# Response of the outermost solder joint to changes in a package

## Question

A ceramic module (plate 1, half-length $L$) is soldered to a thick FR-4 board (plate 2). Both are held flat and heated uniformly by $\Delta T$ = 20 K from a stress-free state. The following model parameters are assumed, and all numerical results belong to this model.

| Plate | Modulus $E_i$ (GPa) | Thickness $t_i$ (mm) | Expansion coefficient $\alpha_i$ (1/K) |
|---|---|---|---|
| Module | 300 | 1 | 7.0 × 10⁻⁶ |
| Board | 20 | 3 | 1.7 × 10⁻⁵ |

The joint array is smeared into a layer of assumed height $h$ = 0.5 mm and assumed effective shear modulus $G$ = 0.5 GPa. Consider a large module, $L$ = 15 mm, and a small one, $L$ = 3 mm.

Predict how the shear strain of the outermost joint responds, first by reasoning and then by calculation, when each of these is doubled alone:

(a) the half-length; (b) the joint height; (c) the board thickness; (d) the area fraction occupied by joints; (e) the temperature change.

## Solution

### Premises and edge strain

All parts are linearly elastic, with constant properties. Each plate is in uniaxial stress, with a displacement $u_i(x)$ uniform through its thickness and no axial force at $x=\pm L$. The layer carries shear and no axial force. Each joint is in simple shear, so $G$ is the solder's shear modulus times the joint area fraction. The pitch is small compared with $L$ and with the length $1/k$ defined below, so the outermost joint takes the layer's strain at $x=L$.

Define the free mismatch strain and the summed axial compliance:

$$\varepsilon=(\alpha_2-\alpha_1)\Delta T>0,\qquad C=\frac1{E_1t_1}+\frac1{E_2t_2}.$$

Let $N(x)$ be the tensile force per unit width in the module; the board carries $-N$. Then

$$u_1'=\alpha_1\Delta T+\frac{N}{E_1t_1},\qquad u_2'=\alpha_2\Delta T-\frac{N}{E_2t_2}.$$

With the shear strain $\gamma=(u_2-u_1)/h$, compatibility and the force balance on the module read

$$h\gamma'=\varepsilon-CN,\qquad N'=-G\gamma .$$

Hence $\gamma''=k^2\gamma$, with $k^2=GC/h$. Symmetry gives $\gamma(0)=0$, and $N(\pm L)=0$ fixes the amplitude:

$$\gamma(x)=\frac{\varepsilon}{kh}\frac{\sinh kx}{\cosh kL},\qquad N(x)=\frac{\varepsilon}{C}\left(1-\frac{\cosh kx}{\cosh kL}\right).$$

The strain is largest at the edge:

$$\boxed{\gamma_e=\frac{\varepsilon}{kh}\tanh kL}$$

Its limits are

$$\gamma_e\to\frac{\varepsilon L}{h}\quad(kL\ll1),\qquad \gamma_e\to\gamma_\infty=\frac{\varepsilon}{\sqrt{GCh}}\quad(kL\gg1).$$

### Prediction by reasoning

For small $kL$ the plates expand almost freely, and their relative displacement accumulates over the whole half-length. For large $kL$ the interior force approaches $\varepsilon/C$, which makes the two plates stretch equally. Relative displacement then accumulates within an edge zone of length about $1/k$.

**(a) Length: the strain rises, by a factor between 1 and 2.** A short module gains displacement in proportion to its length. A long one gains interior, which adds little.

**(b) Height: the strain falls, by a factor between $1/2$ and $1/\sqrt2$.** The displacement is spread over twice the height, but the softer layer restrains the plates less, which cancels part of the gain.

**(c) Board thickness: the strain rises.** A stiffer board takes up less of the mismatch elastically. The compliance drops to $C_c=1/(E_1t_1)+1/(2E_2t_2)$, so the factor lies between 1 and $\sqrt{C/C_c}$ = 1.31.

**(d) Area fraction: the strain falls, by a factor between $1/\sqrt2$ and 1.** Doubling $G$ forces the plates to follow each other more closely and shortens the edge zone.

**(e) Temperature change: the strain doubles,** since $k$ is independent of $\Delta T$.

### Calculation

Logarithmic differentiation of the boxed result gives

$$d\ln\gamma_e=d\ln\varepsilon+s\,d\ln L-\frac{1+s}{2}\,d\ln h-\frac{1-s}{2}\,(d\ln G+d\ln C),$$

where

$$s=\frac{2kL}{\sinh 2kL}.$$

Since $\sinh y>y$ for $y>0$, we have $0<s<1$. Integrating over each change therefore proves the signs and bounds predicted above.

For the starting design, $\varepsilon$ = 2.00 × 10⁻⁴ and $1/k$ = 7.07 mm.

| Module | $kL$ | $s$ | $\varepsilon L/h$ (%) | $\gamma_e$ (%) |
|---|---|---|---|---|
| Large | 2.12 | 0.122 | 0.600 | 0.275 |
| Small | 0.424 | 0.889 | 0.120 | 0.113 |

Marking changed values with an asterisk, the factor for a finite change is

$$\frac{\gamma_e^*}{\gamma_e}=\frac{\varepsilon^*}{\varepsilon}\,\frac{kh}{k^*h^*}\,\frac{\tanh k^*L^*}{\tanh kL}.$$

| Quantity doubled | $k^*/k$ | Factor, large module | Factor, small module |
|---|---|---|---|
| (a) $L$ | 1 | 1.03 | 1.72 |
| (b) $h$ | $1/\sqrt2$ | 0.659 | 0.514 |
| (c) $t_2$ | 0.764 | 1.25 | 1.02 |
| (d) $G$ | $\sqrt2$ | 0.724 | 0.948 |
| (e) $\Delta T$ | 1 | 2 | 2 |

### Conclusions

The edge strain saturates with size at $\gamma_\infty$ = 0.283 %. It reaches 95 % of this value at $L$ = 13.0 mm. The large module is beyond that length, and no further enlargement can raise its strain by more than 2.9 %.

The ranking of the changes thus depends on $kL$. In the large module, doubling the board thickness raises the strain more than doubling the length; in the small module the order is reversed. In both, doubling the joint height gives the greatest reduction among the five changes.

At what size does the board thickness begin to matter more than the length? The plot shows the factor $\gamma_e^*/\gamma_e$ for doublings (a) to (d) against the starting half-length, with all other parameters as in the starting design ($1/k$ = 7.07 mm): the length curve falls from 2 toward 1 and crosses the board curve, which rises toward 1.31, at $L$ = 9.1 mm. The curves for joint height and area fraction approach $1/\sqrt2$ from opposite sides, so these two changes become equally effective in a very long module.

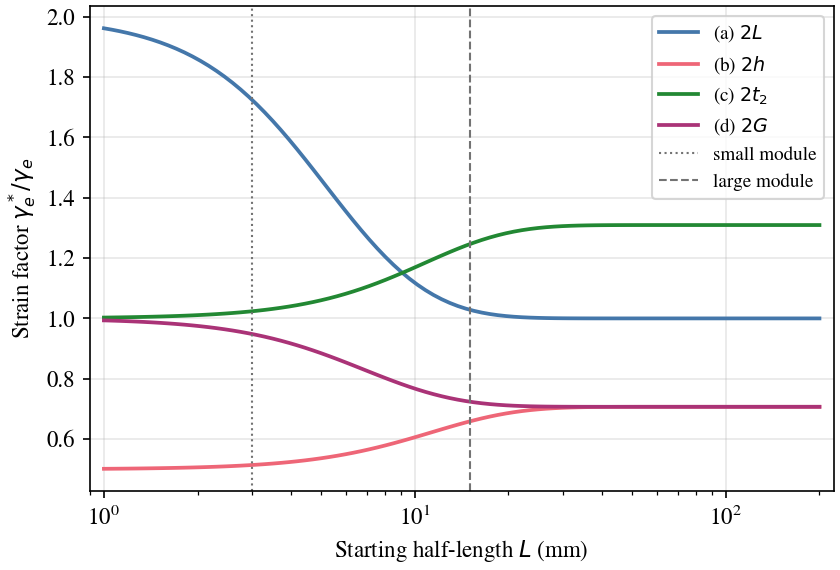

